\section*{Notional nozzle of a choked silane leak: comments in the margin}

\paragraph{Problem.}
A cylinder holds silane at an absolute pressure $p_0=40\,\mathrm{bar}$ and a temperature $T_0=300\,\mathrm{K}$. The gas leaves through a smoothly converging passage whose smallest section is the exit, a circle of diameter $d_e=1\,\mathrm{mm}$. The ambient absolute pressure is $p_a=1\,\mathrm{bar}$. The molecular mass is $m=32.12\,\mathrm{amu}$. The gas is modelled as ideal, with an assumed constant heat capacity ratio $\gamma=1.25$.

Replace the expansion outside the exit by a notional nozzle at ambient pressure that carries the same mass flow and the momentum required by the pressure forces. Find its speed $u_n$, area $A_n$ and diameter $d_n$ for two choices of its temperature $T_n$: (E) the value that conserves energy, and (S) the value $T_n=T_0$.

\paragraph{Premises and symbols.}
The flow is steady and adiabatic, and cylinder conditions are held fixed. It is isentropic from rest to the exit. Velocity and state are uniform over the exit (index $e$) and over the notional plane (index $n$). Between these planes no air is entrained, and shear and weight are set to zero. The specific gas constant and heat capacity are
\begin{equation}
R_s=\frac{k_B}{m}=259\,\mathrm{J\,kg^{-1}K^{-1}},\qquad
c_p=\frac{\gamma R_s}{\gamma-1}=1290\,\mathrm{J\,kg^{-1}K^{-1}} .
\end{equation}

\section*{Solution}

\paragraph{At ``the exit is choked''.}
Let $r=p/p_0$ along the isentrope. The energy balance $c_pT_0=c_pT+u^2/2$ gives the squared mass flux
\begin{equation}
(\rho u)^2=2c_pT_0\,\rho_0^2\left[r^{2/\gamma}-r^{(\gamma+1)/\gamma}\right].
\end{equation}
Setting its derivative with respect to $r$ to zero yields
\begin{equation}
r_*=\left(\frac{2}{\gamma+1}\right)^{\gamma/(\gamma-1)}=0.555,\qquad
T_*=\frac{2T_0}{\gamma+1}.
\end{equation}
At this point $u^2=2c_p(T_0-T_*)=\gamma R_sT_*$, so the flux maximum is sonic. The critical pressure $r_*p_0$ exceeds $p_a$. By the choking theorem for a converging passage, the exit therefore sits at this maximum:
\begin{equation}
p_e=r_*p_0=22.2\,\mathrm{bar},\qquad
T_e=T_*=267\,\mathrm{K}.
\end{equation}

\paragraph{At ``the speed of sound''.}
The speed $c_e$ belongs to the exit temperature $T_e$, not to the cylinder temperature $T_0$:
\begin{equation}
c_e=\sqrt{\gamma R_sT_e}=294\,\mathrm{m\,s^{-1}},\qquad
\rho_e=\frac{p_e}{R_sT_e}=32.2\,\mathrm{kg\,m^{-3}}.
\end{equation}
With $A_e=\pi d_e^2/4=0.785\,\mathrm{mm^2}$, the mass flow is
\begin{equation}
\dot m=\rho_ec_eA_e=7.42\,\mathrm{g\,s^{-1}}.
\end{equation}

\paragraph{At ``momentum is conserved''.}
The momentum flux of the gas is not the same at the two planes, because a net pressure force acts on the gas between them. Take a control volume bounded by the exit plane, the notional plane and the stream surface that starts at the exit rim. No mass crosses the stream surface, and the pressure on it is $p_a$. Its projection on the jet axis has area $A_n-A_e$, so it pushes the gas forward with the force $p_a(A_n-A_e)$. Hence
\begin{equation}
\dot m u_n-\dot m c_e=p_eA_e-p_aA_n+p_a(A_n-A_e)=(p_e-p_a)A_e .
\end{equation}
The unknown area $A_n$ cancels. This is why the speed can be found before the area, and why the pressure difference $p_e-p_a$ appears instead of $p_e$.

\paragraph{At ``it follows that''.}
Divide by $\dot m=\rho_ec_eA_e$ and use $\rho_ec_e^2=\gamma p_e$:
\begin{equation}
u_n=c_e+\frac{p_e-p_a}{\rho_ec_e}
=c_e\left[1+\frac{1}{\gamma}\left(1-\frac{p_a}{p_e}\right)\right].
\end{equation}
The bracket, called $b$ below, equals $1.76$, and
\begin{equation}
u_n=1.76\times 294\,\mathrm{m\,s^{-1}}=518\,\mathrm{m\,s^{-1}}.
\end{equation}
In forces, the exit momentum flux $\dot mc_e=2.18\,\mathrm N$ and the pressure term $(p_e-p_a)A_e=1.66\,\mathrm N$ add up to $\dot mu_n=3.84\,\mathrm N$.

\paragraph{At ``the area follows from continuity''.}
Mass conservation, $\rho_nu_nA_n=\rho_ec_eA_e$, and the gas law $\rho_n=p_a/(R_sT_n)$ give
\begin{equation}
\frac{A_n}{A_e}=\frac{\rho_ec_e}{\rho_nu_n}
=\frac{p_e}{p_a}\,\frac{T_n}{T_e}\,\frac{1}{b},\qquad
d_n=d_e\sqrt{\frac{A_n}{A_e}} .
\end{equation}
Mass and momentum have now been used, and $T_n$ is still free. The speed does not depend on it, whereas $A_n$ is proportional to it. A notional area therefore has a definite value once the temperature choice is stated.

\paragraph{At ``the notional temperature'', choice E.}
For adiabatic flow without shaft work, $c_pT_n+u_n^2/2=c_pT_0$. Thus
\begin{equation}
T_n=T_0-\frac{u_n^2}{2c_p}
=T_e\left[\frac{\gamma+1}{2}-\frac{\gamma-1}{2}\,b^2\right]
=196\,\mathrm K .
\end{equation}
This temperature cannot become negative: for $0<p_a\le p_e$ one has $b<1+1/\gamma$, and inserting this bound gives
\begin{equation}
T_n>\frac{T_0}{\gamma^2}=192\,\mathrm K .
\end{equation}

\paragraph{At ``the notional temperature'', choice S.}
Setting $T_n=T_0$ keeps mass and momentum but not energy. The notional stream then carries more total enthalpy than the cylinder supplies, by $u_n^2/2=134\,\mathrm{kJ\,kg^{-1}}$. At the present mass flow this is a surplus of $996\,\mathrm W$.

\paragraph{Results for both choices.}
The speed is $u_n=518\,\mathrm{m\,s^{-1}}$ in both columns.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & E: energy conserved & S: $T_n=T_0$\\
\hline
$T_n$ / K & 196 & 300\\
$\rho_n$ / $\mathrm{kg\,m^{-3}}$ & 1.97 & 1.29\\
$A_n/A_e$ & 9.26 & 14.2\\
$A_n$ / $\mathrm{mm^2}$ & 7.27 & 11.1\\
$d_n$ / mm & 3.04 & 3.76\\
\hline
\end{tabular}
\end{center}

The diameters differ by the factor $\sqrt{T_0/T_n}=1.24$, with $T_n$ taken from choice E.

The notional diameter grows with the cylinder pressure for both choices, and the gap between them widens. The curves show $d_n$ against $p_0$ in the choked range, up to the given $40\,\mathrm{bar}$, with $T_0=300\,\mathrm{K}$, $d_e=1\,\mathrm{mm}$, $p_a=1\,\mathrm{bar}$ and $\gamma=1.25$ held fixed.

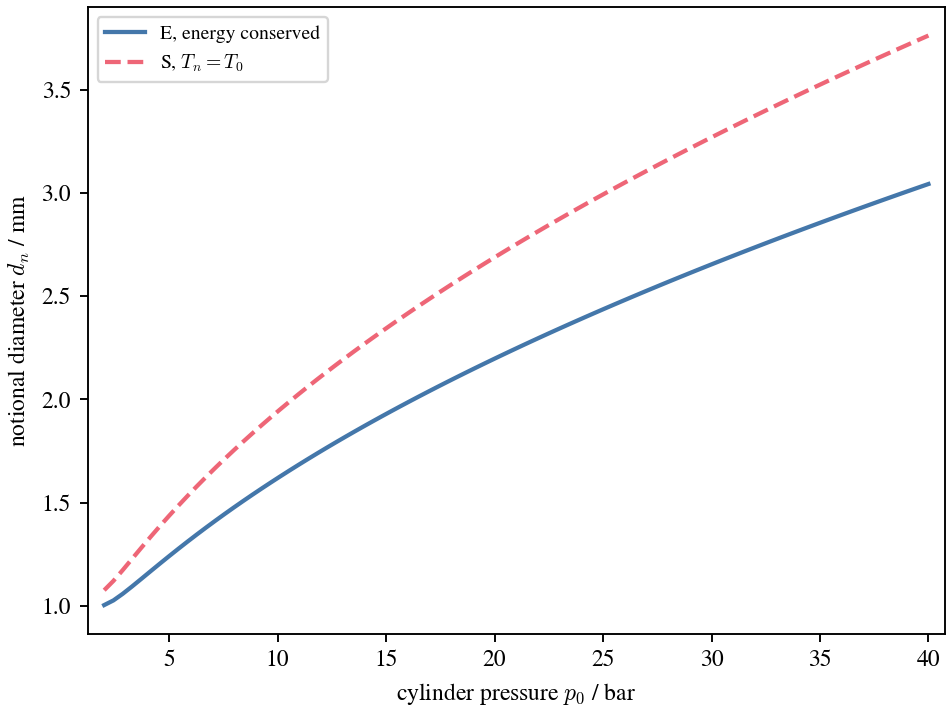

\paragraph{At ``the gas expands to ambient pressure''.}
The isentropic law holds up to the exit, but it must not be continued to the notional plane. For choice E the specific entropy changes by
\begin{equation}
s_n-s_0=c_p\ln\frac{T_n}{T_0}+R_s\ln\frac{p_0}{p_a}
=406\,\mathrm{J\,kg^{-1}K^{-1}},
\end{equation}
which is positive. An isentropic expansion to $p_a$ would end at
\begin{equation}
T_s=T_0\left(\frac{p_a}{p_0}\right)^{(\gamma-1)/\gamma}=143\,\mathrm K,
\end{equation}
below the $T_n$ of choice E. Combining $T_s$ with the momentum-based $u_n$ would leave part of the supplied enthalpy unaccounted for.

\paragraph{At ``nozzle''.}
The word does not imply a second sonic throat. The ratio of $u_n$ to the local speed of sound $\sqrt{\gamma R_sT_n}$ is $2.06$ for choice E and $1.66$ for choice S. Both exceed one. Replacing $u_n$ by the local speed of sound at the same mass flow would lower the momentum flux below the value $\dot mu_n$ that the force balance requires.